# Ru antisites in a model of RuAl: resistivity under the Friedel sum rule

## Question [20 marks]

A model crystal of RuAl has a cubic cell of assumed edge $a=$ 0.3 nm that contains one Ru site and one Al site. A fraction $x=$ 1 % of the Al sites holds Ru atoms, and all other sites are correctly occupied. The host electrons are free, with an assumed $z=$ 1 carrier per atom. The ion cores count as frozen, with an assumed 8 valence electrons on Ru and 3 on Al. Each antisite carries one d shell coupled to the host.

(a) Find the phase shift of the d shell. (b) Fix it by neutrality. (c) Find the residual resistivity in closed form and as a number. (d) Compare with the general partial-wave statement. (e) Add a p shell and show what the sum rule leaves open.

## Premises and conventions

- The elementary charge is $e>0$, the temperature is zero, and both spin directions are equivalent.
- The antisites are dilute: each scatters independently, and the host density is unchanged far from them.
- The defect potential is spherical, so partial waves of different $l$ do not mix.
- The concentration $c$ is the number of antisites per **atom**. A cell has two atoms and one Al site, hence $c=x/2$.
- The continuum seen by each shell is flat and unbounded in energy. The free-electron dispersion enters at the Fermi level $E_F$, where the wave number is $k_F$.

The host density is $n=2z/a^3$, and $n=k_F^3/(3\pi^2)$ gives

$$k_F=\frac{(6\pi^2 z)^{1/3}}{a}.$$

Its value is 13.0 nm⁻¹.

## (a) One level and one continuum [4 marks]

For each of the five d orbitals and each spin, the problem is one level at energy $E_d$ coupled to one continuum:

$$H=E_d\,d^\dagger d+\int d\varepsilon\,\varepsilon\,c_\varepsilon^\dagger c_\varepsilon+V\int d\varepsilon\,(c_\varepsilon^\dagger d+d^\dagger c_\varepsilon),$$

with $\{c_\varepsilon,c_{\varepsilon'}^\dagger\}=\delta(\varepsilon-\varepsilon')$. Eliminating the continuum gives the self-energy $-i\Gamma$ with $\Gamma=\pi V^2$, so the level has the retarded Green function

$$G_d(E)=\frac{1}{E-E_d+i\Gamma}.$$

The on-shell scattering matrix of the channel is

$$S=1-2\pi i V^2G_d=\frac{E-E_d-i\Gamma}{E-E_d+i\Gamma}=e^{2i\eta_2}.$$

On the branch that starts from zero at $E\to-\infty$, the phase shift is

$$\eta_2(E)=\frac{\pi}{2}+\arctan\frac{E-E_d}{\Gamma},\qquad \cot\eta_2=\frac{E_d-E}{\Gamma}.$$

## (b) Neutrality fixes the phase [4 marks]

The density of states that the defect adds, in orbital and continuum together, follows from the change in the trace of the Green function:

$$\Delta\,\mathrm{Tr}\,G=G_d\left[1+V^2\int_{-\infty}^{\infty}\frac{d\varepsilon}{(E-\varepsilon+i0)^2}\right]=G_d.$$

The integral vanishes because its antiderivative $1/(E-\varepsilon+i0)$ is zero at both ends. The added density per orbital and spin is therefore

$$-\frac1\pi\,\mathrm{Im}\,G_d=\frac{1}{\pi}\frac{\Gamma}{(E-E_d)^2+\Gamma^2}=\frac1\pi\frac{d\eta_2}{dE}.$$

Integration up to $E_F$ over five orbitals and two spins gives the number of displaced electrons:

$$N=\frac{10}{\pi}\,\eta_2(E_F).$$

The Ru core has a positive charge larger by $Z$ elementary charges than the Al core it replaces, where $Z$ is the difference of the two valence counts, $Z=$ 5. Complete screening requires $N=Z$, hence

$$\eta_2(E_F)=\frac{\pi Z}{10}=\frac{\pi}{2},\qquad E_d-E_F=\Gamma\cot\frac{\pi Z}{10}=0.$$

The half-filled d shell sits at the Fermi level. Neutrality fixes $(E_d-E_F)/\Gamma$, so the phase, and with it the resistivity, does not depend on $\Gamma$.

## (c) Resistivity of the one-shell model [5 marks]

With only $l=2$ active, the scattering amplitude at $E_F$ is

$$f(\theta)=\frac{5}{k_F}e^{i\eta_2}\sin\eta_2\,P_2(\cos\theta).$$

An electric field produces a deviation of the distribution proportional to $\cos\theta_{\mathbf k}$, where $\theta_{\mathbf k}$ is the angle between $\mathbf k$ and the field. Scattering through $\theta$, averaged over azimuth, turns $\cos\theta_{\mathbf k}$ into $\cos\theta_{\mathbf k}\cos\theta$. The deviation thus decays at the rate

$$\frac1\tau=n_i v_F\sigma_{\rm tr},\qquad \sigma_{\rm tr}=2\pi\int_{-1}^{1}(1-u)\,|f|^2\,du,\qquad u=\cos\theta,$$

where $n_i=x/a^3$ is the density of antisites and $v_F=\hbar k_F/m$. Since $P_2^2$ is even, the term with $u$ integrates to zero. With $\int_{-1}^1P_2^2\,du=2/5$,

$$\sigma_{\rm tr}=2\pi\,\frac{25\sin^2\eta_2}{k_F^2}\,\frac25=\frac{20\pi}{k_F^2}\sin^2\eta_2.$$

The Drude relation $\rho=m/(ne^2\tau)$ and the ratio $n_i/n=c/z$ give

$$\rho=\frac{m}{e^2}\,\frac{c}{z}\,\frac{\hbar k_F}{m}\,\frac{20\pi}{k_F^2}\sin^2\eta_2,$$

and after the mass cancels,

$$\boxed{\rho=\frac{20\pi\hbar c}{z e^2k_F}\,\sin^2\frac{\pi Z}{10}}\qquad(0<Z<10).$$

For $Z=5$ the sine is one, the largest value this model allows. The number is

$\rho=$ 99.3 Ω nm, where 10 Ω nm equal 1 μΩ cm.

The mean free path $\ell=1/(n_i\sigma_{\rm tr})$ is 7.25 nm. The product $k_F\ell$ is 94.2, so the condition $k_F\ell\gg1$ for the Boltzmann description is met in the model.

These numbers rest on the assumed $a$, $z$ and valence counts and belong to the model crystal.

## (d) Comparison with the general statement [4 marks]

For any set of phase shifts at $E_F$,

$$f(\theta)=\frac1{k_F}\sum_{l\ge0}(2l+1)e^{i\eta_l}\sin\eta_l\,P_l(\cos\theta).$$

The transport cross-section needs two integrals:

$$\int_{-1}^1P_l^2\,du=\frac{2}{2l+1},\qquad \int_{-1}^1u\,P_lP_{l+1}\,du=\frac{2(l+1)}{(2l+1)(2l+3)}.$$

The factor $u$ connects neighbouring $l$ alone, so

$$\sigma_{\rm tr}=\frac{4\pi}{k_F^2}\sum_{l\ge0}\Big[(2l+1)\sin^2\eta_l-2(l+1)\sin\eta_l\sin\eta_{l+1}\cos(\eta_l-\eta_{l+1})\Big].$$

The coefficient $2l+1$ splits into $(l+1)+l$, and the second part is moved to the preceding term of the sum. The identity

$$\sin^2(\alpha-\beta)=\sin^2\alpha+\sin^2\beta-2\sin\alpha\sin\beta\cos(\alpha-\beta)$$

then gives the general resistivity, to which the Friedel sum rule adds its constraint:

$$\rho=\frac{4\pi\hbar c}{ze^2k_F}\,\mathcal S,\qquad \mathcal S=\sum_{l\ge0}(l+1)\sin^2(\eta_l-\eta_{l+1}),\qquad \frac2\pi\sum_{l\ge0}(2l+1)\eta_l=Z.$$

In the one-shell model two terms of $\mathcal S$ survive:

- $l=1$ contributes $2\sin^2(0-\eta_2)$.
- $l=2$ contributes $3\sin^2(\eta_2-0)$.

Their sum is $5\sin^2\eta_2$, and the constraint reads $10\eta_2/\pi=Z$. Both agree with parts (b) and (c), which were obtained without the general sum.

## (e) A second shell shows what the constraint leaves open [3 marks]

Let the antisite also carry a p shell, coupled to the $l=1$ waves in the same way. It has three orbitals and two spins. If it accounts for $q$ of the displaced electrons, with $0\le q\le5$, then part (b) applied to each shell gives

$$\eta_1=\frac{\pi q}{6},\qquad \eta_2=\frac{\pi(5-q)}{10}.$$

The constraint $(2/\pi)(3\eta_1+5\eta_2)=5$ holds for every $q$. The limits $q=0$ and $q=5$ correspond to an empty p shell and an empty d shell, with the level of the empty shell moved to infinite energy. The general sum becomes

$$\mathcal S(q)=\sin^2\eta_1+2\sin^2(\eta_1-\eta_2)+3\sin^2\eta_2$$

$$\phantom{\mathcal S(q)}=\sin^2\frac{\pi q}{6}+2\cos^2\frac{4\pi q}{15}+3\cos^2\frac{\pi q}{10}.$$

| $q$ | $\eta_1$ | $\eta_2$ | $\mathcal S$ | $\rho$ (Ω nm) |
|---|---|---|---|---|
| 0 | $0$ | $\pi/2$ | 5 | 99.3 |
| 1 | $\pi/6$ | $2\pi/5$ | 3.86 | 76.7 |
| 2 | $\pi/3$ | $3\pi/10$ | 2.74 | 54.3 |
| 5 | $5\pi/6$ | $0$ | 0.750 | 14.9 |

All four rows screen the same charge, yet their resistivities differ. The sum rule therefore determines $\rho$ in the one-shell model, where there is one unknown phase, but with two shells the division $q$ is needed as well.

Near the pure d shell,

$$\mathcal S(q)=5-\frac{13\pi^2}{90}\,q^2+O(q^4),$$

so a small transfer of screening charge to the p shell lowers $\rho$ in second order.

The row $q=1$ also displays the interference between shells. Adding the two shells' separate contributions would give $3\sin^2\eta_1+5\sin^2\eta_2=$ 5.27. The interference term $-4\sin\eta_1\sin\eta_2\cos(\eta_1-\eta_2)=$ −1.41 reduces this to the tabulated $\mathcal S=$ 3.86.

The resistivity does not fall steadily as screening charge moves to the p shell: it has a minimum near $q=2$ and a maximum between $q=3$ and $q=4$. Interference between the shells lowers $\rho$ up to the inner crossing of the two curves and raises it beyond. The curves show $\rho(q)$ with and without the interference term, at fixed $Z=$ 5, $x=$ 1 %, $a=$ 0.3 nm and $z=$ 1.

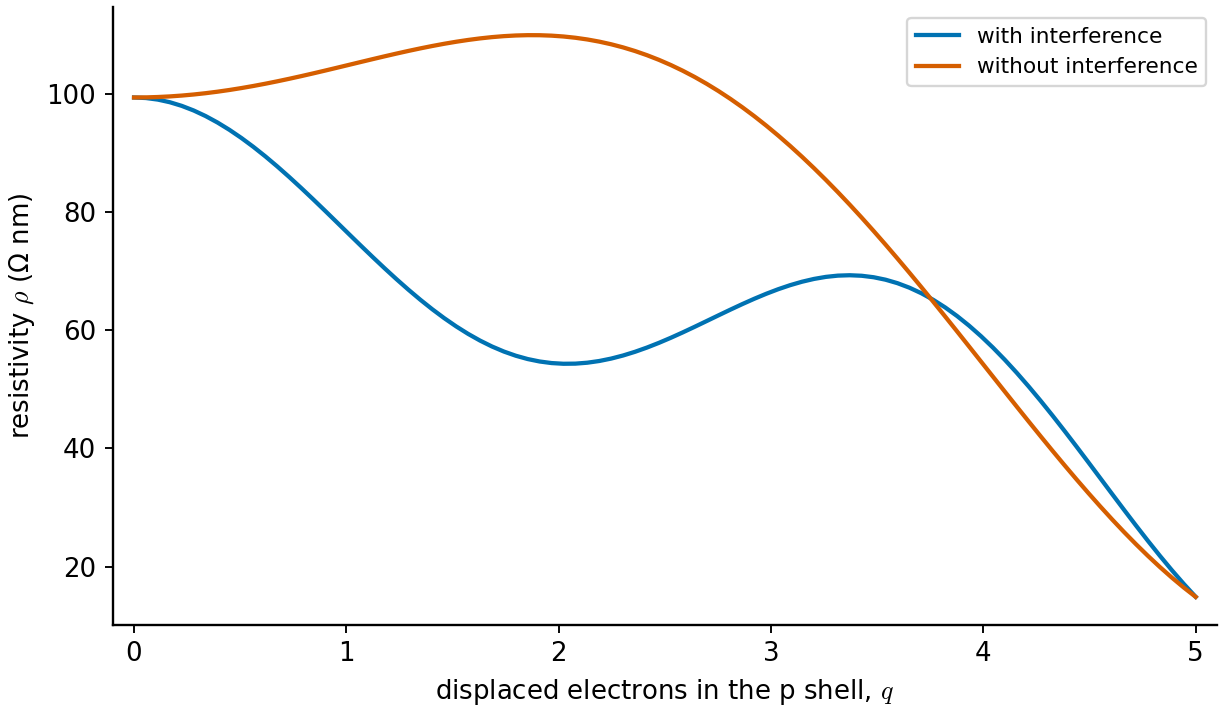

## Final answers

- Phase shift and level position: $\eta_2=\pi/2$ and $E_d=E_F$.
- One-shell resistivity: $\rho=20\pi\hbar c/(ze^2k_F)$ with $c=x/2$, which is 99.3 Ω nm for the model crystal.
- General statement: it reduces to this result when $\eta_2$ is the one nonzero phase. With a p shell added, $\rho$ depends on $q$ at fixed $Z$.